**The annotated result.** A lapped crystal is polished from its original surface, $z=0$, with depth $z$ counted positive into the crystal. The local removal rate at depth $z$ is

$$R(z)=R_0\left(1+\beta e^{-z/\delta}\right),\qquad R_0>0,\ \delta>0,\ \beta>0. \tag{1}$$

Then depth $z$ is reached at the time

$$t(z)=\frac{\delta}{R_0}\ln\frac{e^{z/\delta}+\beta}{1+\beta}, \tag{2}$$

and at late times the removed depth exceeds $R_0t$ by $\delta\ln(1+\beta)$.

Here $R_0$ is the rate in undamaged crystal, $\delta$ the decay length of the damage, and $\beta$ the relative increase of the rate at the original surface. The comments below supply the steps.

### 1. At "local removal rate": what is assumed

Three premises stand behind (1).

- The surface stays flat, so one number $z(t)$ describes it.
- Pressure, relative velocity, temperature, slurry and pad condition are constant, so the rate has no explicit dependence on time.
- Polishing adds no damage. The profile in (1) is fixed in the crystal, and the surface moves through it.

The rate at time $t$ is therefore $R$ evaluated at the depth reached by then:

$$\frac{dz}{dt}=R_0\left(1+\beta e^{-z/\delta}\right),\qquad z(0)=0. \tag{3}$$

The exponent contains the unknown $z(t)$. Comment 7 shows what changes if $R_0t$ is put in its place.

### 2. At "then depth $z$ is reached at": why the variables may be separated

For $z\ge 0$ the rate lies between two positive bounds, $R_0<R(z)\le R_0(1+\beta)$. Hence $z(t)$ increases strictly and without limit. Each depth is reached at one time, and the inverse function $t(z)$ has the derivative

$$\frac{dt}{dz}=\frac{1}{dz/dt}=\frac{1}{R(z)}.$$

With $t(0)=0$, integration gives

$$t(z)=\frac{1}{R_0}\int_0^z\frac{ds}{1+\beta e^{-s/\delta}}. \tag{4}$$

### 3. At the logarithm: the integral in full

Multiply numerator and denominator of the integrand by $e^{s/\delta}$:

$$\frac{1}{1+\beta e^{-s/\delta}}=\frac{e^{s/\delta}}{e^{s/\delta}+\beta}.$$

Now set $u=e^{s/\delta}+\beta$. Then $du=(1/\delta)\,e^{s/\delta}\,ds$, so $e^{s/\delta}ds=\delta\,du$. The limits $s=0$ and $s=z$ become $u=1+\beta$ and $u=e^{z/\delta}+\beta$. Therefore

$$t(z)=\frac{\delta}{R_0}\int_{1+\beta}^{e^{z/\delta}+\beta}\frac{du}{u}
=\frac{\delta}{R_0}\ln\frac{e^{z/\delta}+\beta}{1+\beta},$$

which is (2). The denominator $1+\beta$ comes from the lower limit and ensures $t(0)=0$.

### 4. At the same logarithm: separating the undamaged time

Taking the factor $e^{z/\delta}$ out of the numerator of (2) gives

$$t(z)=\frac{z}{R_0}-\frac{\delta}{R_0}\ln\frac{1+\beta}{1+\beta e^{-z/\delta}}. \tag{5}$$

The first term is the time for the same depth in undamaged crystal. The second is the time saved by the damage. It is positive for $z>0$, because $e^{-z/\delta}<1$ makes the argument of the logarithm larger than 1.

### 5. At "removed depth": solving for $z(t)$

Exponentiate (2) after multiplying by $R_0/\delta$:

$$(1+\beta)e^{R_0t/\delta}=e^{z/\delta}+\beta .$$

Hence

$$z(t)=\delta\ln\left[(1+\beta)e^{R_0t/\delta}-\beta\right]. \tag{6}$$

For $t\ge 0$ the bracket is at least $(1+\beta)-\beta=1$, so the logarithm is defined and $z\ge 0$.

Substituting $e^{-z/\delta}=1/[(1+\beta)e^{R_0t/\delta}-\beta]$ into (1) gives the rate as a function of time. Its reciprocal has the simpler form:

$$\frac{1}{R(z(t))}=\frac{1}{R_0}\left[1-\frac{\beta}{1+\beta}e^{-R_0t/\delta}\right]. \tag{7}$$

The reciprocal rate thus relaxes as a single exponential with time constant $\delta/R_0$, whatever the value of $\beta$.

### 6. At "late times": the limit and the distance from it

Take $e^{R_0t/\delta}$ out of the bracket in (6). The excess over undamaged removal is

$$E(t)=z(t)-R_0t=\delta\ln\left[1+\beta-\beta e^{-R_0t/\delta}\right]. \tag{8}$$

The exponential tends to zero as $t\to\infty$, and the logarithm is continuous at $1+\beta$, so

$$E_\infty=\lim_{t\to\infty}E(t)=\delta\ln(1+\beta). \tag{9}$$

To see how far the excess still is from this limit, rearrange (5) into $z-R_0t=\delta\ln[(1+\beta)/(1+\beta e^{-z/\delta})]$. Subtraction from (9) gives

$$E_\infty-E=\delta\ln\left(1+\beta e^{-z/\delta}\right). \tag{10}$$

Since $\ln(1+x)<x$ for $x>0$, the difference $E_\infty-E$ is small compared with $\delta$ once $\beta e^{-z/\delta}$ is small compared with 1. A depth of a few $\delta$ does not by itself meet this condition when $\beta$ is large.

### 7. At "exceeds by $\delta\ln(1+\beta)$": why not $\beta\delta$

Suppose the depth in the exponent of (3) were replaced by $R_0t$. The excess would then become

$$\int_0^\infty R_0\beta e^{-R_0t/\delta}\,dt=\beta\delta .$$

This is too large, since

$$\ln(1+\beta)=\int_0^\beta\frac{du}{1+u}<\beta .$$

The replacement evaluates the rate as if the surface crossed the damage at speed $R_0$. In (3) the surface moves faster than that, and so spends less time in the material that polishes fast.

The correct value also follows from the time saved at each depth. A slice $dz$ takes $dz/R(z)$ instead of $dz/R_0$. Multiplying the total saving by $R_0$ gives

$$\int_0^\infty\left(1-\frac{R_0}{R(z)}\right)dz=\int_0^\infty\frac{\beta e^{-z/\delta}}{1+\beta e^{-z/\delta}}\,dz
=\Big[-\delta\ln\left(1+\beta e^{-z/\delta}\right)\Big]_0^\infty=\delta\ln(1+\beta).$$

### 8. At "time": why a depth-averaged rate fails

The mean of $R$ over the depth removed is

$$\bar R=\frac1z\int_0^zR(s)\,ds=R_0\left[1+\frac{\beta\delta}{z}\left(1-e^{-z/\delta}\right)\right].$$

The estimate $z/\bar R$ is too short. By the Cauchy–Schwarz inequality,

$$z^2=\left(\int_0^z\sqrt{R}\,\frac{1}{\sqrt{R}}\,ds\right)^2<\int_0^zR\,ds\int_0^z\frac{ds}{R}=z\bar R\,t(z).$$

The inequality is strict for $z>0$ because $R$ is not constant. Division by $z\bar R$ gives $t(z)>z/\bar R$. Equation (4) averages the reciprocal rate over depth, not the rate.

### 9. At "depth $z$": what a stepwise lattice changes

Equation (3) treats depth as continuous. Let the crystal instead be removed in steps of length at most $\ell$, each at the rate belonging to its upper face, $z_n$. Call the total time $T_\ell$.

Within a step $R(s)\le R(z_n)$, because $R$ falls with depth. Moreover,

$$-\frac{d\ln R}{ds}=\frac1\delta\,\frac{\beta e^{-s/\delta}}{1+\beta e^{-s/\delta}}<\frac1\delta ,$$

so $R(s)\ge R(z_n)e^{-\ell/\delta}$. Integrating $1/R$ over each step and adding the steps yields

$$T_\ell\le t(z)\le e^{\ell/\delta}T_\ell .$$

Since $1-e^{-\ell/\delta}\le \ell/\delta$, it follows that

$$0\le t(z)-T_\ell\le\frac{\ell}{\delta}\,t(z). \tag{11}$$

The ratio $\ell/\delta$ thus bounds the relative effect of the steps.

### 10. At "reaching depth $z$": a stopping depth

Let polishing end when the rate exceeds $R_0$ by a fraction $\varepsilon$, with $0<\varepsilon<\beta$. Equation (1) then requires $\beta e^{-z/\delta}=\varepsilon$, so

$$z_\varepsilon=\delta\ln\frac{\beta}{\varepsilon}. \tag{12}$$

Inserting $e^{z_\varepsilon/\delta}=\beta/\varepsilon$ into (2) gives

$$t_\varepsilon=\frac{\delta}{R_0}\ln\frac{\beta(1+\varepsilon)}{\varepsilon(1+\beta)}. \tag{13}$$

By (10), the excess at that moment is still $\delta\ln(1+\varepsilon)$ below its limit.

### 11. Numerical illustration: lapped sapphire under alkaline silica

Consider a model sapphire wafer with its surface normal along the $c$ axis, polished with an alkaline silica slurry. The assumed parameters are $R_0=$ 0.5 nm/s, $\beta=$ 3 and $\delta=$ 1500 nm. The stopping condition is $\varepsilon=$ 0.05. The times and depths that follow are those of this model.

Equation (12) gives the stopping depth $z_\varepsilon=$ 6142 nm, and (13) gives the polishing time $t_\varepsilon=$ 137.8 min. The other estimates for the same depth compare as follows.

| Calculation | Time (min) |
|---|---|
| Equation (13) | 137.8 |
| Undamaged crystal, $z_\varepsilon/R_0$ | 204.7 |
| Depth-averaged rate, $z_\varepsilon/\bar R$ | 119.0 |

The damage saves 66.9 min. Multiplied by $R_0$, this saving is the excess removal at the stopping time, 2006 nm. The late-time limit (9) is 2079 nm, and the difference of 73.2 nm agrees with $\delta\ln(1+\varepsilon)$. The replacement rejected in comment 7 would give a limit of 4500 nm.

The excess removal $E$ is plotted against polishing time for $R_0=$ 0.5 nm/s, $\beta=$ 3 and $\delta=$ 1500 nm, from (8) and with $R_0t$ in place of the depth in the exponent of (3). The two curves start together, but only the one from (8) levels off at $\delta\ln(1+\beta)$, and it is already close to this limit at the stopping time $t_\varepsilon$. The other crosses the limit early and continues to rise far above it.

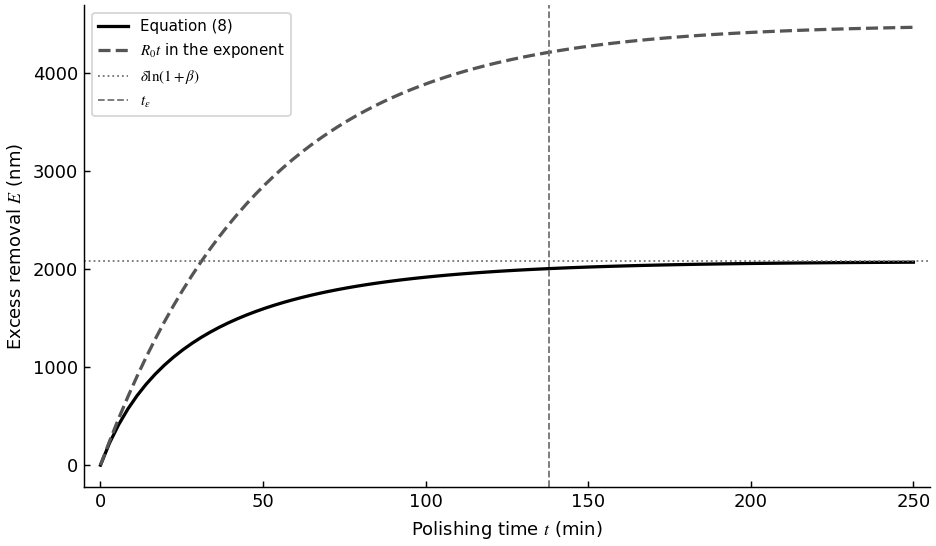

For the lattice steps, take $\ell$ equal to the lattice constant $c=$ 12.991 Å of corundum (compiled value, Lallet 2009, room temperature presumed). By (11), removal in such steps changes the calculated time by at most a fraction 8.7 × 10⁻⁴, or 7.2 s.

The model wafer therefore reaches its stopping depth after **137.8 min**.